\paragraph{The pulse and the rule.}
Let both terminals of a memristor receive the same spike, with $t$ counted from its onset:
\begin{equation}
s(t)=\begin{cases}
0, & t<0,\\
A_1, & 0\le t<t_1,\\
-A_2e^{-t/\tau}, & t\ge t_1.
\end{cases}
\end{equation}
The presynaptic spike starts at $t=0$ and the postsynaptic one at $t=\Delta t$, so the device voltage is $v(t)=s(t-\Delta t)-s(t)$. The dimensionless weight $w$ obeys $\dot w=f(v)$, where
\begin{equation}
f(v)=\begin{cases}
k\,(|v|-V_{\rm th})\,\mathrm{sign}(v), & |v|>V_{\rm th},\\
0, & |v|\le V_{\rm th}.
\end{cases}
\end{equation}
The constant $k>0$ does not depend on $w$. The amplitudes satisfy $A_1<V_{\rm th}$, $A_2<V_{\rm th}$ and $A_1+A_2>V_{\rm th}$, and the heads do not overlap: $|\Delta t|\ge t_1$.

\paragraph{Why one interval is enough.}
Take $\Delta t\ge t_1$. A head without a partner gives $|v|=A_1$, and a tail without a partner gives $|v|<A_2$. Two overlapping tails have the same sign, so their difference is also smaller than $A_2$ in magnitude. None of these reaches threshold. What remains is the postsynaptic head on the presynaptic tail, where $v=A_1+A_2e^{-t/\tau}$. Exchanging the two spikes reverses $v$, and $f$ is odd, so a negative delay gives the opposite change. Below, $\Delta t>0$.

\paragraph{Where the short head enters.}
Write $B=V_{\rm th}-A_1$. If the tail is frozen at its value when the head begins, the integral becomes a product:
\begin{equation}
\Delta w_0=k t_1\left(A_2e^{-\Delta t/\tau}-B\right),
\qquad 
T=\tau\ln\frac{A_2}{B}.
\end{equation}
This change vanishes at $\Delta t=T$, and beyond $T$ it is replaced by zero. The assumption is $t_1\ll\tau$: it turns an integral over the head into a width times a height.

\paragraph{Letting the tail decay.}
As long as the whole head stays above threshold, $t_1\le\Delta t\le T-t_1$, the integral is
\begin{equation}
\Delta w=k\int_{\Delta t}^{\Delta t+t_1}\left(A_2e^{-t/\tau}-B\right)dt
=k t_1\left(A_2e^{-\Delta t/\tau}\,\frac{1-e^{-x}}{x}-B\right),
\qquad x=\frac{t_1}{\tau}.
\end{equation}
Since $(1-e^{-x})/x=1-x/2+O(x^2)$, the first correction is
\begin{equation}
\Delta w_1=-\frac{k t_1^2}{2\tau}\,A_2e^{-\Delta t/\tau}.
\end{equation}

\paragraph{Why the relative error exceeds $x/2$.}
The correction acts on the tail voltage, but the weight responds to the excess over threshold. Using $B=A_2e^{-T/\tau}$,
\begin{equation}
\frac{\Delta w_1}{\Delta w_0}=-\frac{x}{2}\,\frac{1}{1-e^{-(T-\Delta t)/\tau}} .
\end{equation}
The denominator lies between 0 and 1 inside the window, so the magnitude is larger than $x/2$ and grows towards the edge.

\paragraph{Size in an Ag/Si cell.}
Model the cell by the rule above with $V_{\rm th}=2.2$ V. The assumed pulse has $A_1=1.6$ V, $A_2=1.4$ V, $t_1=2$ ms and $\tau=20$ ms. The window then closes at $T=16.9$ ms. For $\Delta t=10$ ms, dividing the weight change by $kt_1$ gives the mean excess voltage:
\begin{center}
\begin{tabular}{lc}
Treatment of the tail & Mean excess (V)\\
\hline
frozen & 0.249\\
with first correction & 0.207\\
full integral & 0.208
\end{tabular}
\end{center}
The first correction lowers the weight change by 17.0 percent, although $x/2$ is 5 percent. These figures belong to the model pulse; $k$ cancels from the percentages.

\paragraph{A better place to read the delay.}
The identity
\begin{equation}
\frac{1-e^{-x}}{x}=e^{-x/2}\,\frac{\sinh(x/2)}{x/2}
=e^{-x/2}\left(1+\frac{x^2}{24}+O(x^4)\right)
\end{equation}
shows that the first-order term is a shift of time. Replacing $\Delta t$ by $\Delta t+t_1/2$ in $\Delta w_0$, which samples the tail at the centre of the head, removes it.

\paragraph{What happens at the edge.}
That shift must not be used to move $T$. The tail is largest when the head begins, so some part of the head exceeds threshold exactly when $\Delta t<T$. The edge stays put, but the approach to it changes. Let $r=T-\Delta t$ with $0\le r\le t_1$, and let $T\ge2t_1$ so that the heads remain separate. The voltage is above threshold for a time $r$, and
\begin{equation}
\Delta w=kB\left[\tau\left(e^{r/\tau}-1\right)-r\right]
=\frac{kB\,r^2}{2\tau}+O(r^3).
\end{equation}
The frozen tail gives $\Delta w_0=kBt_1(e^{r/\tau}-1)$, which is linear in $r$ at leading order. The window therefore closes with zero slope instead of a finite one. For the same model cell at $r=t_1/2$, the full change is 0.248 times the frozen-tail value.

The window's closing with zero slope is shown by plotting $\Delta w/(kt_1)$ against $\Delta t$ for the model cell, with $V_{\rm th}=2.2$ V, $A_1=1.6$ V, $A_2=1.4$ V, $t_1=2$ ms and $\tau=20$ ms held fixed. The frozen tail reaches zero at $T$ with a finite slope, whereas the full integral flattens out over the last 2 ms before the same edge. Sampling the tail at the centre of the head follows the full integral closely up to $\Delta t=T-t_1$, but then reaches zero too early, at $T-t_1/2$.

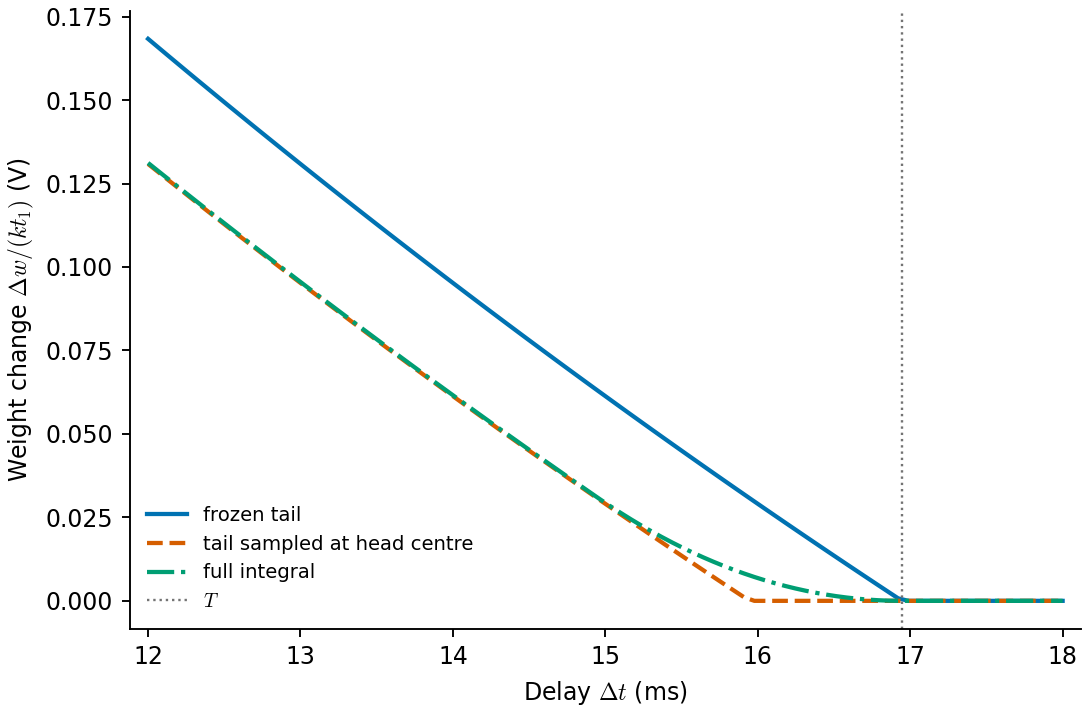

